\section*{Self-limiting oxide on a polydimethylsiloxane mask}

\subsection*{Setting up the balance}

I take a flat-topped polydimethylsiloxane block that masks the layer below it while an oxygen plasma acts from above. The plasma turns the silicon-containing polymer into oxide, and the oxide stays on top as a barrier. I treat the block as one-dimensional: polymer is lost through the top face alone, and the area of that face stays constant.

My notation is as follows. The oxide thickness is $x(t)$, and the depth of polymer consumed since $t=0$ is $y(t)$. The polymer loss rate is $r=dy/dt$, counted positive. Under an oxide of thickness $x$ it is
\begin{equation}
r = v_0\,e^{-x/L},
\label{eq:rate}
\end{equation}
where $v_0$ is the loss rate of the bare polymer and $L$ is the attenuation length in the oxide. Each unit volume of consumed polymer yields a volume $p$ of oxide. At constant area, $p$ is also the oxide thickness formed per unit depth of polymer consumed. The plasma removes oxide from its outer surface at speed $s$. The quantities $v_0$, $L$, $p$ and $s$ are positive constants.

Formation minus removal gives
\begin{equation}
\frac{dx}{dt} = p\,v_0\,e^{-x/L} - s .
\label{eq:balance}
\end{equation}
The surface starts bare, $x(0)=0$, and I require $p v_0>s$, so that the oxide begins to grow. The claim to derive is
\begin{equation}
e^{x/L} = \frac{p v_0}{s} + \left(1-\frac{p v_0}{s}\right)e^{-st/L},
\qquad r \to \frac{s}{p}\quad (t\to\infty).
\label{eq:claim}
\end{equation}
The limit refers to a block thick enough that polymer remains.

\subsection*{Route 1: the time needed to reach a given thickness}

Here I follow the oxide thickness and ask how long the film takes to reach it. The right-hand side of (\ref{eq:balance}) vanishes at
\begin{equation}
x_\infty = L\ln\frac{p v_0}{s},
\label{eq:xinf}
\end{equation}
which is positive because $p v_0>s$. For $0\le x<x_\infty$ the growth rate is positive, so I may divide by it and integrate from the bare surface:
\begin{equation}
t=\int_0^x \frac{dx'}{p v_0 e^{-x'/L}-s}
 =\int_0^x \frac{e^{x'/L}\,dx'}{p v_0-s\,e^{x'/L}} .
\label{eq:time}
\end{equation}
The numerator is proportional to the derivative of the denominator:
\begin{equation}
\frac{d}{dx'}\left(p v_0-s\,e^{x'/L}\right)=-\frac{s}{L}\,e^{x'/L}.
\end{equation}
The integral is therefore a logarithm,
\begin{equation}
t=-\frac{L}{s}\ln\frac{p v_0-s\,e^{x/L}}{p v_0-s}.
\label{eq:log}
\end{equation}
Both the numerator and the denominator inside the logarithm are positive for $x<x_\infty$. As $x$ approaches $x_\infty$ from below, the numerator tends to zero and $t$ grows without bound. The film thus approaches $x_\infty$ but does not reach it in a finite time, and the division was legitimate throughout.

I now exponentiate (\ref{eq:log}):
\begin{equation}
p v_0-s\,e^{x/L}=(p v_0-s)\,e^{-st/L}.
\end{equation}
Solving for $e^{x/L}$ and dividing by $s$ gives the first part of (\ref{eq:claim}).

For the loss rate I let $t\to\infty$. Then $e^{x/L}\to p v_0/s$, and (\ref{eq:rate}) gives
\begin{equation}
r\to v_0\,\frac{s}{p v_0}=\frac{s}{p}.
\end{equation}
This is the condition $p r=s$: in the steady state, oxide forms as fast as it is removed.

\subsection*{Route 2: the oxide budget and the consumed depth}

Now I make the consumed polymer depth $y$ the unknown. All oxide ever formed amounts to a thickness $p y$, and all oxide removed amounts to $s t$. What remains is
\begin{equation}
x=p y-s t .
\label{eq:budget}
\end{equation}
I insert this budget into the rate law (\ref{eq:rate}):
\begin{equation}
\frac{dy}{dt}=v_0\,e^{-p y/L}\,e^{st/L}.
\end{equation}
The exponential has split into a factor that depends on $y$ and a factor that depends on $t$. I separate them and integrate from $y=0$ at $t=0$:
\begin{equation}
\int_0^{y}e^{p y'/L}\,dy'=v_0\int_0^{t}e^{s t'/L}\,dt' .
\end{equation}
Both integrals are elementary:
\begin{equation}
\frac{L}{p}\left(e^{p y/L}-1\right)=\frac{v_0L}{s}\left(e^{st/L}-1\right).
\end{equation}
Hence the consumed depth is
\begin{equation}
y=\frac{L}{p}\ln\left[1+\frac{p v_0}{s}\left(e^{st/L}-1\right)\right].
\label{eq:depth}
\end{equation}

To return to the oxide, I use (\ref{eq:budget}) in the form $e^{x/L}=e^{p y/L}e^{-st/L}$:
\begin{equation}
e^{x/L}=e^{-st/L}+\frac{p v_0}{s}\left(1-e^{-st/L}\right).
\end{equation}
Collecting the terms in $e^{-st/L}$ reproduces the first part of (\ref{eq:claim}). Subtracting 1 from both sides also shows the role of the starting condition:
\begin{equation}
e^{x/L}-1=\left(\frac{p v_0}{s}-1\right)\left(1-e^{-st/L}\right).
\end{equation}
With $p v_0>s$ the right-hand side is positive for every $t>0$, so the thickness is positive, as it must be.

The loss rate follows by differentiating (\ref{eq:depth}):
\begin{equation}
r=\frac{v_0\,e^{st/L}}{1+(p v_0/s)\left(e^{st/L}-1\right)}
 =\frac{v_0}{p v_0/s+(1-p v_0/s)\,e^{-st/L}} .
\end{equation}
It starts at $v_0$ and tends to $s/p$, which is the second part of (\ref{eq:claim}).

\subsection*{What the result says about the mask}

The steady loss rate $s/p$ contains neither $v_0$ nor $L$. If I double $v_0$, the steady oxide thickens by $L\ln 2$, and this extra barrier cancels the faster attack. The price is paid in the transient. From (\ref{eq:budget}) with $x\to x_\infty$, the consumed depth at late times approaches
\begin{equation}
y\simeq\frac{s t}{p}+\frac{L}{p}\ln\frac{p v_0}{s}.
\end{equation}
The second term is the polymer spent on building the barrier.

A block of initial height $h$ is used up when $y=h$. Solving (\ref{eq:depth}) for the time gives the mask lifetime
\begin{equation}
t_h=\frac{L}{s}\ln\left[1+\frac{s}{p v_0}\left(e^{p h/L}-1\right)\right].
\label{eq:life}
\end{equation}

For numbers I use a model block with assumed parameters $v_0=$ 1.5 nm/s, $L=$ 0.8 nm, $p=$ 0.4 and $s=$ 0.01 nm/s, and I set its height to $h=$ 20 nm. The model gives $p v_0/s=$ 60, a steady oxide thickness of 3.28 nm, a relaxation time $L/s$ of 80 s for $e^{x/L}$, and a steady loss rate of 0.0250 nm/s. The course in time is:

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $x$ (nm) & $y$ (nm) & $r$ (nm/s)\\
\hline
5 & 1.22 & 3.17 & 0.328\\
60 & 2.78 & 8.44 & 0.0467\\
300 & 3.26 & 15.6 & 0.0256
\end{tabular}
\end{center}

In the last row the loss rate lies 2.4\% above its steady value. The lifetime from (\ref{eq:life}) is 473 s. The same block receding at the constant bare rate $v_0$ would last 13.3 s.

Three bare loss rates, the model value of $v_0$, a third of it and three times it, are compared in the plot of $r$ against $t$, with $L=$ 0.8 nm, $p=$ 0.4 and $s=$ 0.01 nm/s held fixed. The curves start far apart, draw together while the loss rate is still falling, and then level off towards the same steady value $s/p$.

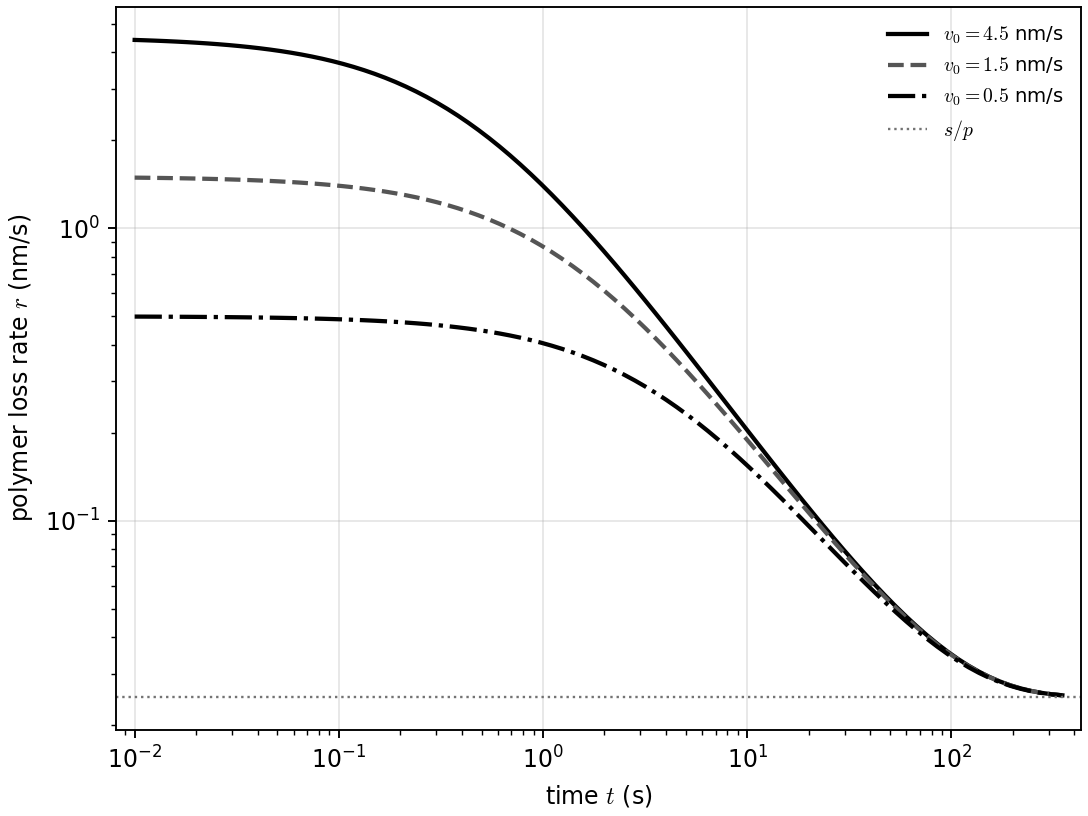

\subsection*{What each route assumes}

Both routes share the physical premises: a flat film of constant area, oxide that forms at the moment the polymer is consumed, a constant yield $p$, and the loss law (\ref{eq:rate}). They differ in what the mathematics needs beyond that.

\textbf{Route 1} uses a growth rate that depends on time through $x$ alone, so that the elapsed time is an integral over $x$. It also needs $p v_0>s$, so that the integration starts below the zero of the growth rate. It does not need the exponential form as such. With a continuous, decreasing attenuation $f(x)$, where $f(0)=1$ and $f$ falls below $s/(p v_0)$, the time is still an integral,
\begin{equation}
t=\int_0^x\frac{dx'}{p v_0 f(x')-s},
\end{equation}
and the steady balance $p r=s$ still gives $r=s/p$. The closed form (\ref{eq:claim}) for $e^{x/L}$ is what the exponential adds.

\textbf{Route 2} needs the exponential, because that is what splits $e^{-(p y-st)/L}$ into two factors. It needs a constant $p$ to write the oxide formed as $p y$. It does not need constant plasma conditions. If $v_0$ and $s$ vary in time, I put $S(t)=\int_0^t s(t')\,dt'$ in place of $st$, and the same steps give
\begin{equation}
e^{x/L}=e^{-S(t)/L}\left[1+\frac{p}{L}\int_0^t v_0(t')\,e^{S(t')/L}\,dt'\right],
\end{equation}
provided the thickness so obtained stays nonnegative throughout. For constant $v_0$ and $s$ this reduces to (\ref{eq:claim}), and the condition $p v_0>s$ secures the positive thickness.